Apparent activation energy of InGaAs etching between desorption and supply

STUDENT: Two steps act in series when a Cl₂/Ar plasma etches InGaAs: chlorine arrives, and indium chloride leaves. Why isn't the etch rate simply the slower of the two?

LECTURER: Because the two steps share one surface. Count how much of it each step has.

PROBLEM 1. The rate of two steps in series

A fraction θ of the surface is covered by indium chloride, at most one layer thick. The covered part takes up no chlorine. The bare part recedes at the rate R_s, set by the chlorine supply. Gallium and arsenic chlorides leave as soon as they form, and nothing redeposits. A fully covered surface would release J_d indium atoms per area and time, and the release is proportional to θ. Find the steady etch rate R.

SOLUTION

LECTURER: Let n be the number of indium atoms per volume of InGaAs. Indium chloride forms at n R_s (1 − θ) per area and time, and it leaves at J_d θ. Define R_d = J_d/n, which turns the desorption flux into an etch rate. In the steady state the two fluxes are equal:

R_s (1 − θ) = R_d θ, so θ = R_s/(R_s + R_d).

The rate averaged over the surface is R = R_s (1 − θ). Therefore

R = R_s R_d/(R_s + R_d), or 1/R = 1/R_s + 1/R_d.

STUDENT: And if both steps are equally fast? I'd still expect the full rate.

LECTURER: Put R_d = R_s. Then θ = 1/2 and R = R_s/2. The full rate would need the whole surface bare for uptake and the whole surface covered for release at the same time. What adds up is time: to remove a depth a takes a/R = a/R_s + a/R_d.

STUDENT: So the rate also tells me the coverage.

LECTURER: Yes. From R = R_s (1 − θ) you get θ = 1 − R/R_s. Keep that for the next step.

PROBLEM 2. The local Arrhenius slope

Let R_s be independent of the surface temperature T, and let R_d = A exp(−E_d/k_BT) with constant A and E_d > 0. With β = 1/(k_BT), the apparent activation energy is defined as

E_app = −d ln R/dβ = k_BT² d ln R/dT,

taken at fixed plasma conditions. It is positive when the rate rises with temperature. Express E_app through R.

SOLUTION

LECTURER: Differentiate the series law with respect to β. The supply term drops out, and dR_d/dβ = −E_d R_d, so

−(1/R²) dR/dβ = −(1/R_d²) dR_d/dβ = E_d/R_d.

Multiply by R:

E_app = E_d R/R_d.

The series law gives R/R_d = 1 − R/R_s. Hence

E_app = E_d (1 − R/R_s) = θ E_d.

STUDENT: I object. The barrier for desorption is E_d at every temperature. How can the activation energy shrink?

LECTURER: The barrier stays, but the amount of chloride waiting to cross it changes. Write the rate as R = θ R_d and take the slope of each factor. The factor R_d contributes E_d. For the coverage, θ = R_s/(R_s + R_d) gives

−d ln θ/dβ = −E_d R_d/(R_s + R_d) = −E_d (1 − θ).

The sum is E_d − E_d (1 − θ) = θ E_d. Heating speeds up the release per covered area and at the same time empties the surface.

STUDENT: Then at R = R_s the slope is zero?

LECTURER: It tends to zero as R approaches R_s, which requires R_d/R_s to grow without bound. With a finite prefactor A, R_d stays below A. Even as T → ∞ the slope tends to E_d R_s/(R_s + A), which is positive.

PROBLEM 3. Position and width of the transition

Let A > 9R_s, and define the crossing temperature T_x by R_d(T_x) = R_s. Find E_app as a function of temperature. Then find the two temperatures at which it equals 9/10 and 1/10 of E_d, and the slope of the straight line that joins these two points in an Arrhenius plot.

SOLUTION

LECTURER: With β_x = 1/(k_BT_x) and u = E_d (β − β_x), the desorption rate is R_d = R_s exp(−u). The series law and Problem 2 then give

R = R_s/(1 + exp(u)),
E_app = E_d/(1 + exp(−u)).

As T rises, u falls, and E_app falls continuously with it. At T_x the slope is E_d/2.

E_app = 9E_d/10 requires exp(−u) = 1/9, so u = ln 9. E_app = E_d/10 requires u = −ln 9. The two temperatures follow from

1/T_low = 1/T_x + (k_B/E_d) ln 9,
1/T_high = 1/T_x − (k_B/E_d) ln 9.

The condition A > 9R_s keeps the second right-hand side positive, because A/R_s = exp(E_d/k_BT_x).

At T_low the rate is R_s/10, and at T_high it is 9R_s/10. The joining line has the slope

E_line = ln(9)/(2 ln(9)/E_d) = E_d/2.

STUDENT: So if I measure at those two temperatures, I read off half the barrier. I'd have announced a second chloride with a lower barrier.

LECTURER: This model contains one desorbing chloride with one barrier, and it still gives E_d/2. The lower slope by itself is therefore no evidence for a second barrier.

STUDENT: Can I get E_d back without hunting for a straight part of the plot?

LECTURER: Remove the supply step first. The series law gives R_d = 1/(1/R − 1/R_s). Plot ln R_d against β. Under the premises of Problem 2 its slope is −E_d on both sides of T_x.

PROBLEM 4. Argon ions that remove chloride

STUDENT: You've left out the argon. Ions knock chloride off a cold surface too.

LECTURER: Then give them their own channel. Ions remove indium chloride in proportion to θ, at a temperature-independent rate that equals R_i > 0 for full coverage. They leave R_s unchanged. The thermal channel is R_th = A exp(−E_d/k_BT). Find E_app and its largest value.

SOLUTION

LECTURER: Both channels draw on the same covered area, so their rates add. In Problem 1, R_d is replaced by R_th + R_i:

1/R = 1/R_s + 1/(R_th + R_i).

The relation θ = 1 − R/R_s survives, since it came from the uptake side. The removal rate has its own slope,

E_rem = −d ln(R_th + R_i)/dβ = E_d R_th/(R_th + R_i),

and the series step multiplies it by θ as before:

E_app = E_d × R_th/(R_th + R_i) × (1 − R/R_s).

For R_i → 0 this returns the result of Problem 2.

STUDENT: The first fraction grows with temperature and the second factor shrinks. So there's a maximum in between?

LECTURER: Yes. Insert 1 − R/R_s = R_s/(R_s + R_th + R_i) and take the reciprocal:

E_d/E_app = [R_th + R_i (R_s + R_i)/R_th + R_s + 2R_i]/R_s.

The first two terms have a fixed product, so their sum is smallest when they are equal:

R_th = √(R_i (R_s + R_i)).

This point is reached at a finite temperature if A exceeds that value. The bracket is then (√(R_s + R_i) + √R_i)². Since R_s is the product of √(R_s + R_i) + √R_i and √(R_s + R_i) − √R_i,

E_max = E_d [√(R_s + R_i) − √R_i]/[√(R_s + R_i) + √R_i].

STUDENT: That's below E_d for any R_i above zero.

LECTURER: Right. In this model, ion removal keeps the local slope below the barrier at every temperature.

PROBLEM 5. InGaAs across the indium chloride transition

An InGaAs film is etched in a Cl₂/Ar plasma. The indium chloride transition is the passage from removal-limited to supply-limited etching. The model takes an assumed barrier E_d = 1.2 eV, an assumed supply rate R_s = 20 nm/s and an assumed crossing temperature T_x = 450 K, at which the thermal channel equals R_s.

(a) Without ion removal, find the limits of the transition as defined in Problem 3, and the rate and slope at 430 K.
(b) Add ion removal with an assumed R_i = 1 nm/s. Find the largest slope, and follow the rate and slope at 360 K, 430 K and 540 K.
(c) Recover E_d from the slope at 430 K.

SOLUTION

LECTURER: Part (a). The formulas of Problem 3 give T_low = 420 K and T_high = 484 K. Between them the rate climbs from 2 nm/s to 18 nm/s. The line through the two end points has a slope of 0.600 eV, half the assumed barrier.

At 430 K the series law gives R = 3.83 nm/s. The slope is

E_app = E_d (1 − R/R_s) = 0.970 eV.

Part (b). The thermal channel at any temperature is

R_th = R_s exp[−(E_d/k_B)(1/T − 1/T_x)].

With the ions included, the three temperatures give:

T = 360 K: R_th = 0.00873 nm/s, R = 0.960 nm/s, θ = 0.952, E_app = 0.00989 eV.
T = 430 K: R_th = 4.74 nm/s, R = 4.46 nm/s, θ = 0.777, E_app = 0.770 eV.
T = 540 K: R_th = 3470 nm/s, R = 19.9 nm/s, θ = 0.00572, E_app = 0.00686 eV.

The largest slope is E_max = 0.770 eV. It occurs where R_th = 4.58 nm/s, at T = 430 K.

The plot below shows E_app against temperature without ion removal and with R_i = 1 nm/s, both for E_d = 1.2 eV, R_s = 20 nm/s and T_x = 450 K. Without ions the slope climbs towards the barrier on cooling. With ions it passes through a maximum below the barrier and falls towards zero on both sides.

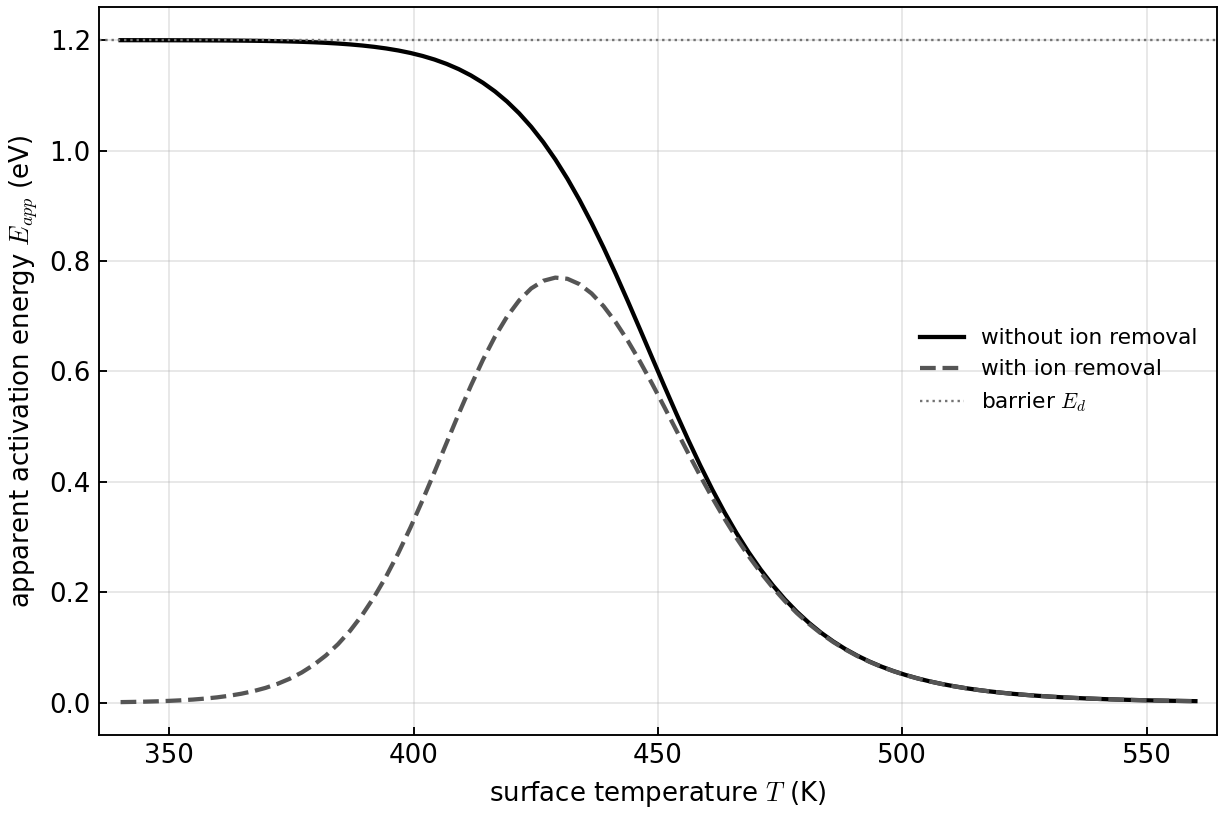

STUDENT: The slope at 360 K is less than a hundredth of E_d. A flat Arrhenius plot means supply-limited etching, doesn't it?

LECTURER: Look at the coverage. At 360 K more than nine tenths of the surface is covered, and ions do most of the removal. At 540 K the slope is also less than a hundredth of E_d, but there less than a hundredth of the surface is covered. The plot is flat at both temperatures for different reasons.

STUDENT: Then how do I tell them apart without seeing θ?

LECTURER: Change the chlorine supply slightly and hold T and R_i fixed. Differentiating the series law with respect to R_s gives

d ln R/d ln R_s = R/R_s = 1 − θ.

This sensitivity is 0.0480 at 360 K and 0.994 at 540 K. A rate that follows the supply nearly in proportion belongs to the hot side of the transition.

STUDENT: And part (c)? I divide the slope at 430 K by 1 − R/R_s and have the barrier.

LECTURER: Do it. The quotient is 0.991 eV, which is still below the assumed 1.2 eV. You have removed the supply step, and what remains is E_rem, the slope of thermal and ion removal together. The total removal rate is

R_th + R_i = 1/(1/R − 1/R_s) = 5.74 nm/s.

Subtract R_i to obtain R_th = 4.74 nm/s. Then

E_d = E_rem (R_th + R_i)/R_th = 1.20 eV.

STUDENT: So there are two corrections: one for the bare surface and one for the ions.

LECTURER: Yes, and each has its own factor. The factor 1 − R/R_s is the covered fraction, and it takes the slope towards zero as the rate approaches the supply limit. The factor R_th/(R_th + R_i) is the thermal share of removal, and it takes the slope towards zero on the cold side. With R_i = 0 the second factor is 1, and what remains is E_app = E_d (1 − R/R_s).